Student: I want the methane mole fraction at which a CH₄–H₂ gas begins to deposit soot. Which premises do you need before any algebra?

Lecturer: Five.
First, the gas consists of CH₄ and H₂ and behaves as an ideal mixture at temperature T and total pressure P, both held constant.
Second, soot is treated as pure graphite.
Third, the chemical potential of graphite is taken as independent of pressure, so it equals its standard value μ°(C) at T.
Fourth, the one reaction considered is CH₄ = C + 2 H₂, with C the graphite.
Fifth, the standard pressure is p₀ = 100 kPa, and the equilibrium constant K is the dimensionless one that belongs to this p₀.

Let y be the mole fraction of methane. The mole fraction of hydrogen is then 1 − y, and 0 < y < 1 whenever both gases are present.

Student: You say K is dimensionless. The reaction turns one mole of gas into two, so shouldn't a pressure be left over?

Lecturer: It is absorbed by p₀. Each gas has the chemical potential

μ(i) = μ°(i) + RT ln(p(i)/p₀),

where p(i) is its partial pressure. The standard reaction Gibbs energy is

ΔG° = μ°(C) + 2 μ°(H₂) − μ°(CH₄),

and K is defined by ln K = −ΔG°/(RT). A logarithm needs a pure number, and K is one. The pressure you miss will return as the ratio P/p₀.

Student: Then write the driving force for deposition. I don't want to start from a mass-action law that already assumes equilibrium.

Lecturer: Let ξ be the number of moles of graphite formed. At constant T and P the Gibbs energy of gas plus graphite changes by dG = ΔG dξ, with

ΔG = μ(C) + 2 μ(H₂) − μ(CH₄).

Insert the chemical potentials, and use Dalton's law, p(CH₄) = yP and p(H₂) = (1 − y)P:

ΔG = ΔG° + 2RT ln[(1 − y)P/p₀] − RT ln[yP/p₀].

Two powers of P/p₀ stand in the first logarithm and one in the second, so one survives:

ΔG = ΔG° + RT ln[(1 − y)² P/(y p₀)].

Replace ΔG° by −RT ln K and define

k = K p₀/P.

The result is

ΔG = RT ln[(1 − y)²/(k y)].

Student: So temperature and pressure act on the position of the limit through the single number k?

Lecturer: Yes. The prefactor RT is positive and does not affect the sign of ΔG. The sign is set by y and k.

Student: Which sign means soot? I can easily turn this the wrong way round.

Lecturer: A spontaneous change at constant T and P lowers G. If ΔG < 0, a positive dξ lowers G, so graphite can form from the gas. If ΔG > 0, a negative dξ lowers G, so the gas attacks graphite that is present and turns it into methane.

It helps to define the carbon activity of the gas, relative to graphite:

a = k y/(1 − y)².

Then ΔG = −RT ln a. Graphite is stable against the gas for a > 1, is attacked for a < 1, and coexists with the gas for a = 1.

Student: You have a condition on a, and I asked for a condition on y. Could a cross the value 1 more than once as I add methane?

Lecturer: It crosses once. As y rises from 0 to 1, the numerator k y increases and the positive denominator (1 − y)² decreases, so a increases strictly. It starts from 0 at y → 0 and grows without bound at y → 1. Being continuous, it takes the value 1 at exactly one mole fraction, which I call yₛ. Because a is increasing, y > yₛ means a > 1, and y < yₛ means a < 1. The soot limit is therefore a threshold: graphite is stable when the methane fraction exceeds yₛ.

Student: Good. Now solve for it, with every step.

Lecturer: Set a = 1:

(1 − y)² = k y.

Expand the square and collect terms:

y² − (2 + k) y + 1 = 0.

The quadratic formula gives

y = 1 + k/2 ± √[(1 + k/2)² − 1].

Under the root, (1 + k/2)² − 1 = 1 + k + k²/4 − 1 = k + k²/4. So the candidates are

y = 1 + k/2 ± √(k + k²/4).

Student: Why may you drop the plus sign?

Lecturer: With the plus sign, y is larger than 1 for every k > 0, and a mole fraction cannot be. The constant term of the quadratic is 1, so the product of the roots is 1. Since one root exceeds 1, the other lies between 0 and 1. Hence

yₛ = 1 + k/2 − √(k + k²/4).

Student: For large k this subtracts two large, nearly equal numbers. Can I avoid that?

Lecturer: Use the product of the roots again. The smaller root is the reciprocal of the larger:

yₛ = 1/[1 + k/2 + √(k + k²/4)].

This is the same number, written with a sum of positive terms in place of a difference.

Student: I would like to replace it by 1/k when k is large. What justifies that, and how far off am I?

Lecturer: Go back to (1 − yₛ)² = k yₛ. Since 0 < yₛ < 1, the left side is smaller than 1, so

yₛ < 1/k.

For a lower bound, note that √(k + k²/4) is smaller than 1 + k/2, because its square is smaller by 1. The denominator in the reciprocal form is therefore smaller than 2 + k, and

yₛ > 1/(k + 2).

Multiply both bounds by k:

k/(k + 2) < k yₛ < 1.

As k → ∞ the left side tends to 1, so k yₛ → 1. That is the precise meaning of yₛ → 1/k: the ratio of the two tends to 1.

The error follows from the same equation. Dividing 1/k by yₛ gives 1/(k yₛ) = 1/(1 − yₛ)². The relative excess of the estimate 1/k over yₛ is thus

1/(1 − yₛ)² − 1,

and the lower bound on yₛ shows that it is less than 2/k.

Replacing yₛ by 1/k for large k rests on the two bounds, which are plotted here together with yₛ itself against k, on logarithmic axes. The curve of yₛ runs between the bounds, and all three draw together as k grows. Toward small k the estimate 1/k separates from yₛ and rises above 1, where no mole fraction can lie.

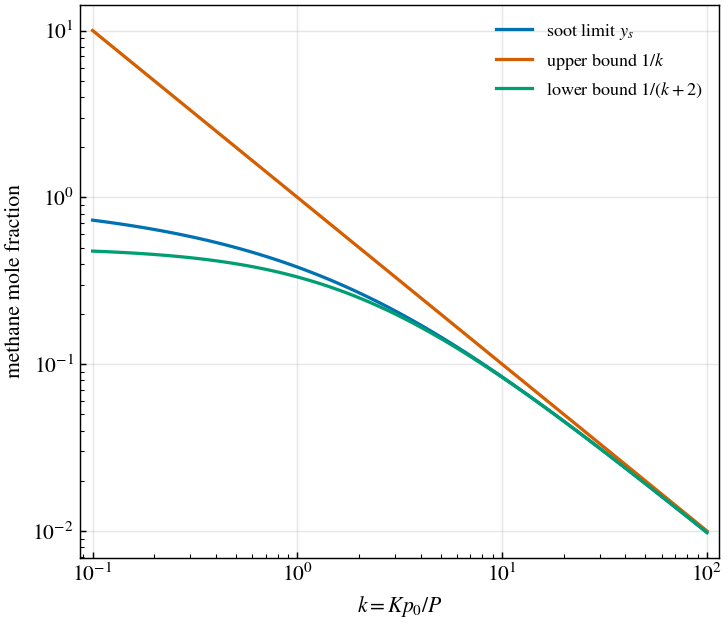

Student: And at the other end, for small k?

Lecturer: From 1 − yₛ = √(k + k²/4) − k/2, divide by √k:

(1 − yₛ)/√k = √(1 + k/4) − √k/2.

The right side tends to 1 as k → 0. So yₛ approaches 1 as 1 − √k, and in that limit the gas can be nearly pure methane before graphite becomes stable.

Student: That seems odd to me. Small k means high pressure at fixed temperature. Why should compressing the gas protect it from soot?

Lecturer: Because deposition makes two moles of gas from one. In ΔG the surviving term is RT ln(P/p₀), with a positive sign. Raising P at fixed y raises ΔG and opposes deposition.

We can put a slope on it. Take the logarithm of the limit condition:

ln k = 2 ln(1 − yₛ) − ln yₛ.

Differentiate with respect to yₛ:

d ln k/dyₛ = −2/(1 − yₛ) − 1/yₛ = −(1 + yₛ)/[yₛ(1 − yₛ)].

Invert, and use d ln yₛ = dyₛ/yₛ:

d ln yₛ/d ln k = −(1 − yₛ)/(1 + yₛ).

At fixed temperature k is proportional to 1/P, so

d ln yₛ/d ln P = (1 − yₛ)/(1 + yₛ).

This is positive, so a higher pressure raises the permitted methane fraction. For large k, yₛ tends to 0 and the slope tends to 1: the permitted fraction becomes proportional to P. The permitted methane partial pressure, yₛP, then becomes proportional to P².

Student: What about temperature at fixed pressure?

Lecturer: The van 't Hoff equation is d ln K/dT = ΔH°/(RT²), with ΔH° the standard enthalpy of the reaction as written. At fixed P, k and K have the same logarithmic derivative, so

d ln yₛ/dT = −[(1 − yₛ)/(1 + yₛ)] ΔH°/(RT²).

If ΔH° is positive, heating lowers the limit.

Student: I still have an objection about the meaning of y. I set the composition of a feed at the gas panel. Your condition speaks of the gas at the graphite. Are these the same?

Lecturer: Under our premises they are the same until graphite forms or is consumed. The reaction considered changes the amount of CH₄ only together with the amount of graphite. A gas with y > yₛ and no graphite yet is supersaturated: its composition is still that of the feed, while its Gibbs energy can fall by deposition.

Student: Then how much carbon comes out if I wait for equilibrium?

Lecturer: Start with one mole of gas of methane fraction y₀ > yₛ, in a closed system at constant T and P. After ξ moles of graphite have formed, there are y₀ − ξ moles of CH₄ and 1 − y₀ + 2ξ moles of H₂. Their sum is 1 + ξ, so the methane fraction is

y = (y₀ − ξ)/(1 + ξ).

Its derivative with respect to ξ is −(1 + y₀)/(1 + ξ)², which is negative. Deposition therefore lowers y, and with it a, until y = yₛ. Solving (y₀ − ξ)/(1 + ξ) = yₛ gives

ξ = (y₀ − yₛ)/(1 + yₛ).

Of the carbon supplied, the fraction deposited is

f = ξ/y₀ = (y₀ − yₛ)/[y₀(1 + yₛ)].

Student: Why is there a 1 + yₛ? I would have subtracted the limit from the feed and stopped there.

Lecturer: The total amount of gas grows by ξ. The methane that remains is yₛ(1 + ξ) moles, not yₛ moles. The carbon balance y₀ = ξ + yₛ(1 + ξ) gives the denominator.

Student: Suppose a third gas is present. Can I keep the formula and insert the methane fraction?

Lecturer: The condition on partial pressures survives, but the hydrogen fraction changes. If the third gas has mole fraction z, hydrogen has 1 − z − y. With w = 1 − z, equilibrium with graphite requires

(w − y)² = k y.

The same algebra, with the root below w chosen, gives

yₛ = w + k/2 − √(w k + k²/4).

For w = 1 we recover the earlier formula. Here y counts methane alone. If the third gas carries carbon too, that carbon has to be added when you compare with a total carbon feed.

Student: Now put in numbers. I have a carrier gas for silicon carbide epitaxy at 1850 K and 10 kPa.

Lecturer: We treat a model of that carrier gas which obeys the five premises: CH₄ and H₂, without silicon species or other hydrocarbons. Silicon carbide does not enter the balance, so the answer concerns the stability of graphite against this gas.

For the reaction at this temperature I take an assumed standard enthalpy of 90 kJ/mol and an assumed standard entropy of 110 J/(mol K). Then

ΔG° = ΔH° − TΔS° = −113.5 kJ/mol,

K = exp[−ΔG°/(RT)] = 1600,

k = K p₀/P = 1.60 × 10⁴.

Student: That k is large, so the reciprocal form is the one to use.

Lecturer: It gives

yₛ = 6.24 × 10⁻⁵.

The methane partial pressure at the limit is yₛP = 0.624 Pa. The estimate 1/k exceeds yₛ by a relative amount of 1.2 × 10⁻⁴.

Student: And if my feed has a methane fraction of 0.0001?

Lecturer: That is above the limit. The carbon activity of the feed is

a = k y₀/(1 − y₀)² = 1.60,

which is larger than 1, so graphite is stable against it. If the gas reaches equilibrium with graphite at constant temperature and pressure, the deposited fraction of the supplied carbon is

f = (y₀ − yₛ)/[y₀(1 + yₛ)] = 37.6 %.

These values belong to the model with its assumed enthalpy and entropy. Within it, a methane fraction below 6.24 × 10⁻⁵ keeps the carrier gas on the soot-free side of the limit.